## Voltage ramp for monoenergetic ions on an insulating substrate

**Student:** A silicon wafer lies on an electrostatic chuck, with a thin ceramic between it and the driven electrode. I want every ion to hit the silicon with the same energy. I would apply a constant negative voltage to the electrode and stop there. Why should that fail?

**Lecturer:** Because the ions bring charge, and the ceramic does not let it through to the electrode. The charge changes the potential of the wafer while the electrode potential stands still. To get the size and the sign, let us fix the quantities first. All potentials refer to the same ground.

- $V(t)$ is the potential of the chuck electrode.
- $V_s(t)$ is the potential of the wafer surface that faces the plasma.
- $V_p$ is the potential at the plasma edge of the sheath, constant in time.
- $U=V_p-V_s>0$ is the voltage across the sheath.
- $C$ is the capacitance per area between the electrode and the wafer.
- $J>0$ is the current density of positive ions arriving at the wafer, constant in time.
- $e>0$ is the elementary charge, and $M$ is the ion mass.

**Student:** And the premises?

**Lecturer:** There are five.

1. Everything varies along the surface normal alone.
2. The ceramic carries no leakage current.
3. During the pulse, electrons neither reach the wafer nor leave it.
4. The ions carry one charge $e$, enter the sheath at rest and cross it without collisions.
5. The sheath contains no electrons, its field vanishes at the plasma edge, and its profile at each instant is the steady one for the present $U$ and $J$.

The time $t=0$ lies just after the negative voltage step, when the sheath has settled at $U(0)=U_0$. For now I treat the wafer as a conductor.

### Charge on the wafer

**Student:** Then the wafer is one plate of a capacitor, and its charge per area is $C(V_s-V)$.

**Lecturer:** That is the charge on its back face:

$$q_b=C\,(V_s-V).$$

The front face carries charge too, because the sheath field ends there. This field points from the plasma to the wafer. With $E_w>0$ for its magnitude at the surface, Gauss's law gives

$$q_f=-\varepsilon_0E_w .$$

No charge passes the ceramic, and no electrons take part, so the total changes through the ions alone:

$$\frac{d}{dt}(q_b+q_f)=J. \tag{1}$$

**Student:** You have one equation and two unknowns, $V_s$ and $E_w$.

**Lecturer:** The sheath supplies the second relation. Let $x$ be the distance from the plasma edge towards the wafer, and $u(x)$ the potential drop from the edge to $x$. The field magnitude is $E=du/dx$. Energy conservation gives the ion speed $v=\sqrt{2eu/M}$. In a steady profile the ion charge density is $J/v$, so Poisson's equation reads

$$\frac{dE}{dx}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2eu}} .$$

Multiply by $E=du/dx$ and integrate from the edge, where $E=0$ and $u=0$, to the wafer, where $u=U$:

$$\frac{E_w^2}{2}=\frac{J}{\varepsilon_0}\int_0^U\sqrt{\frac{M}{2eu}}\,du=\frac{J}{\varepsilon_0}\sqrt{\frac{2MU}{e}} .$$

Hence

$$E_w=\left[\frac{2J}{\varepsilon_0}\sqrt{\frac{2MU}{e}}\right]^{1/2}\propto U^{1/4}. \tag{2}$$

**Student:** So the front charge depends on $U$, but not in proportion to it. Can you still speak of a sheath capacitance?

**Lecturer:** Yes, of a differential one. Since $V_p$ is constant, $dU=-dV_s$, and therefore

$$\frac{dq_f}{dt}=-\varepsilon_0\frac{dE_w}{dU}\frac{dU}{dt}=C_s\frac{dV_s}{dt},\qquad C_s=\varepsilon_0\frac{dE_w}{dU}=\frac{\varepsilon_0E_w}{4U}>0 .$$

The sheath thickness $s$ makes this easier to read. The integration that led to (2) holds up to any depth, so $E(u)=E_w(u/U)^{1/4}$, and

$$s=\int_0^U\frac{du}{E(u)}=\frac{4U}{3E_w},\qquad C_s=\frac{\varepsilon_0}{3s}. \tag{3}$$

### The ramp

**Student:** Put it together, then.

**Lecturer:** Insert both charges into (1):

$$C\left(\frac{dV_s}{dt}-\frac{dV}{dt}\right)+C_s\frac{dV_s}{dt}=J .$$

Collect the terms in $dV_s/dt$:

$$\frac{dV_s}{dt}=\frac{J+C\,dV/dt}{C+C_s}. \tag{4}$$

An ion that crosses the sheath while $U$ is constant arrives with the energy $eU$. Constant ion energy thus asks for $dV_s/dt=0$. The denominator in (4) is positive, so this holds if and only if the numerator vanishes:

$$\boxed{\frac{dV}{dt}=-\frac{J}{C}} \tag{5}$$

**Student:** I object to the sign. The voltage was negative to begin with, and now you drive it further down. Doesn't that accelerate the ions more and more?

**Lecturer:** It would if the wafer followed the electrode. Follow the charge instead. With $V_s$ constant, $q_f$ is constant as well, and all the ion charge appears on the back face. The voltage across the ceramic, $V_s-V=q_b/C$, then grows at the rate $J/C$. Its upper end $V_s$ is to stay where it is, so its lower end $V$ has to sink at that rate. The ions see $V_p-V_s$, which does not change.

**Student:** And if I ramp upwards by mistake, with $dV/dt=+J/C$?

**Lecturer:** Then the numerator of (4) is $2J$. The wafer potential rises twice as fast as it would at constant electrode voltage.

**Student:** The sheath capacitance has dropped out of (5). That looks suspicious, since you needed a whole calculation to find it.

**Lecturer:** It multiplies $dV_s/dt$, and that is zero on the correct ramp. What the calculation contributed is the sign $C_s>0$, which rules out a zero in the denominator of (4).

### The flat pulse

**Student:** Now my original plan, with $dV/dt=0$.

**Lecturer:** Equation (4) becomes $dV_s/dt=J/(C+C_s)$. Neglect the sheath capacitance, $C_s\to0$, and integrate from 0 to $t$:

$$V_s(t)=V_s(0)+\frac{Jt}{C}.$$

The ion energy $E_i=e(V_p-V_s)$ is then

$$\boxed{E_i(t)=eU_0-\frac{eJt}{C}} \tag{6}$$

Over a pulse of length $t$ the energy falls by $eJt/C$. The formula requires $Jt<CU_0$, because the premises include $U>0$.

**Student:** Could I live with a ramp that is somewhat too shallow?

**Lecturer:** Take $dV/dt=-r$. With $C_s\to0$, equation (4) gives $dV_s/dt=J/C-r$, and the energy falls by $e(J/C-r)t$. A ramp with half the correct slope leaves half the fall. A ramp steeper than $J/C$ turns the fall into a rise.

**Student:** What energies does the silicon receive over the whole flat pulse?

**Lecturer:** Constant $J$ means equal numbers of ions in equal times. By (6), equal times are equal energy intervals. The energies are therefore spread uniformly over a band of width $w=eJt/C$ below $eU_0$. Their mean is $eU_0-w/2$. Their standard deviation follows from the uniform distribution:

$$\left[\int_0^1 w^2\left(\xi-\tfrac12\right)^2d\xi\right]^{1/2}=\frac{w}{2\sqrt3}.$$

### Three objections

**Student:** First objection. An ion needs time to cross the sheath. In the flat pulse the wafer potential moves during the flight, so which value of $U$ counts?

**Lecturer:** Let $\tau$ be the transit time. In the steady profile $u=U(x/s)^{4/3}$, so the speed is $v=v_w(x/s)^{2/3}$ with $v_w=\sqrt{2eU/M}$, and

$$\tau=\int_0^s\frac{dx}{v}=\frac{3s}{v_w}.$$

Let $\varphi$ be the potential in the sheath. The total energy $\tfrac12Mv^2+e\varphi$ of an ion changes at the rate $e\,\partial\varphi/\partial t$, taken at a fixed place. At distance $y$ from the wafer, $\varphi=V_p-U(1-y/s)^{4/3}$. By (2) and (3), $s\propto U^{3/4}$ at fixed $J$. Differentiating at fixed $y$ gives

$$\frac{\partial\varphi}{\partial t}=\left(1-\frac ys\right)^{1/3}\frac{dV_s}{dt}.$$

Integrate this along the flight, with $\xi=1-y/s$ and $dt=(s/v_w)\,\xi^{-2/3}d\xi$. To first order in $dV_s/dt$ the arrival energy is

$$E_i=eU+e\frac{dV_s}{dt}\frac{s}{v_w}\int_0^1\xi^{-1/3}d\xi=eU+\frac{e\tau}{2}\frac{dV_s}{dt}. \tag{7}$$

The ion carries the sheath voltage of half a transit time before its arrival. On the correct ramp $dV_s/dt=0$, and the correction vanishes.

**Student:** Second objection. Silicon is a semiconductor with a dielectric constant of its own. Shouldn't the wafer count as another capacitor in series, and make the ramp steeper?

**Lecturer:** Let the wafer be uniform and ohmic, with resistivity $\rho$, thickness $L$ and dielectric constant $\kappa_{\rm Si}$. Let $F$ be the field inside it, counted positive towards the electrode. The sum of conduction and displacement current is the same at every depth. On the correct ramp, and in the flat pulse with $C_s\to0$, the sheath field adds no displacement current at the surface, so this sum equals $J$:

$$\frac F\rho+\varepsilon_0\kappa_{\rm Si}\frac{dF}{dt}=J .$$

The solution is

$$F(t)=\rho J+\left[F(0)-\rho J\right]e^{-t/\tau_{\rm Si}},\qquad \tau_{\rm Si}=\rho\,\varepsilon_0\kappa_{\rm Si}.$$

After a few $\tau_{\rm Si}$ the wafer holds the constant voltage $\rho JL$. A constant voltage has no slope, so (5) and (6) keep the $C$ of the ceramic. The wafer would act as a series capacitor in the opposite case, when $\tau_{\rm Si}$ is long compared with the pulse.

**Student:** Third objection. The ramp cannot go down forever.

**Lecturer:** It has to be reset. Suppose $V$ and $V_s$ return to their initial values at the end of each period. Then $q_b$ and $q_f$ return as well, and the net charge received over the period is zero. A pulse of length $t$ brought $Jt$ per area. The rest of the period must bring $-Jt$, which calls for electrons from the plasma.

### Numbers for a silicon wafer on a ceramic chuck

**Student:** Give me one case from start to finish.

**Lecturer:** Argon ions of mass 39.95 amu arrive with $J$ = 5 A/m². The sheath voltage after the step is $U_0$ = 60 V, and the pulse lasts 4 µs. For the ceramic I assume a dielectric constant of 9 and a thickness of 0.1 mm. For the wafer I assume a resistivity of 0.1 Ω m and a thickness of 0.775 mm. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The results belong to this model chuck.

The ceramic has the capacitance per area

$$C=\frac{\varepsilon_0\kappa_c}{d},$$

where $\kappa_c$ is its dielectric constant and $d$ its thickness. This gives 7.97 × 10⁻⁷ F/m². Equation (5) then asks for a downward ramp of 6.27 V/µs. Over the pulse the electrode potential sinks by 25.1 V.

Setting $dV/dt=-r$ in (4), with $C_s\to0$, gives the ion energy $E_i=e(V_p-V_s)$ plotted here against time during the pulse for four slopes $r$, with $J$ = 5 A/m², $U_0$ = 60 V and the above $C$ held fixed. Only the ramp with $r=J/C$ keeps the energy constant. Half that slope leaves half the fall of the flat pulse, and the steeper ramp makes the energy rise.

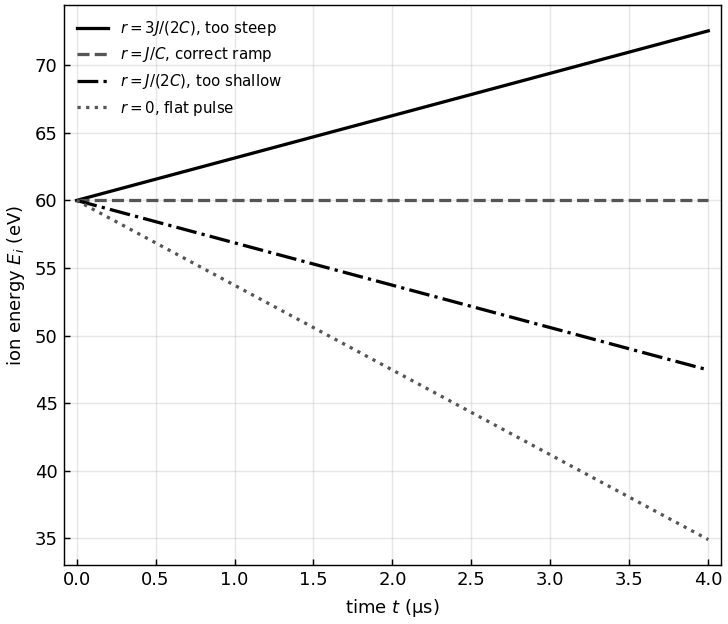

| Quantity | Correct ramp | Flat pulse, from (6) |
|---|---|---|
| Ion energy at the start (eV) | 60 | 60 |
| Ion energy at the end (eV) | 60 | 34.9 |
| Mean ion energy (eV) | 60 | 47.5 |
| Standard deviation (eV) | 0 | 7.25 |

**Student:** The flat pulse loses 25.1 eV. But you neglected the sheath capacitance. Prove that you may.

**Lecturer:** Equation (3) gives a sheath thickness of 0.897 mm at the start, and $C_s/C$ = 0.00413. For the full answer, integrate (1) at constant $V$ with the charge from (2). If $U_1$ is the sheath voltage at the end of the pulse, then

$$C(U_0-U_1)+\varepsilon_0\left[E_w(U_0)-E_w(U_1)\right]=Jt .$$

The root of this equation gives a fall in $eU$ of 25.0 eV, which agrees with (6) to within one part in a hundred.

**Student:** And the flight time and the silicon?

**Lecturer:** The transit time at the start is 0.158 µs. With $dV_s/dt=J/C$, equation (7) raises the arrival energy by 0.496 eV there. Since $\tau\propto U^{1/4}$, the shift is smaller at the end of the pulse, so it changes the fall by less than this amount. The silicon relaxes in 1.04 × 10⁻¹¹ s and then holds 3.87 × 10⁻⁴ V. That voltage is constant, so the ramp remains 6.27 V/µs downwards.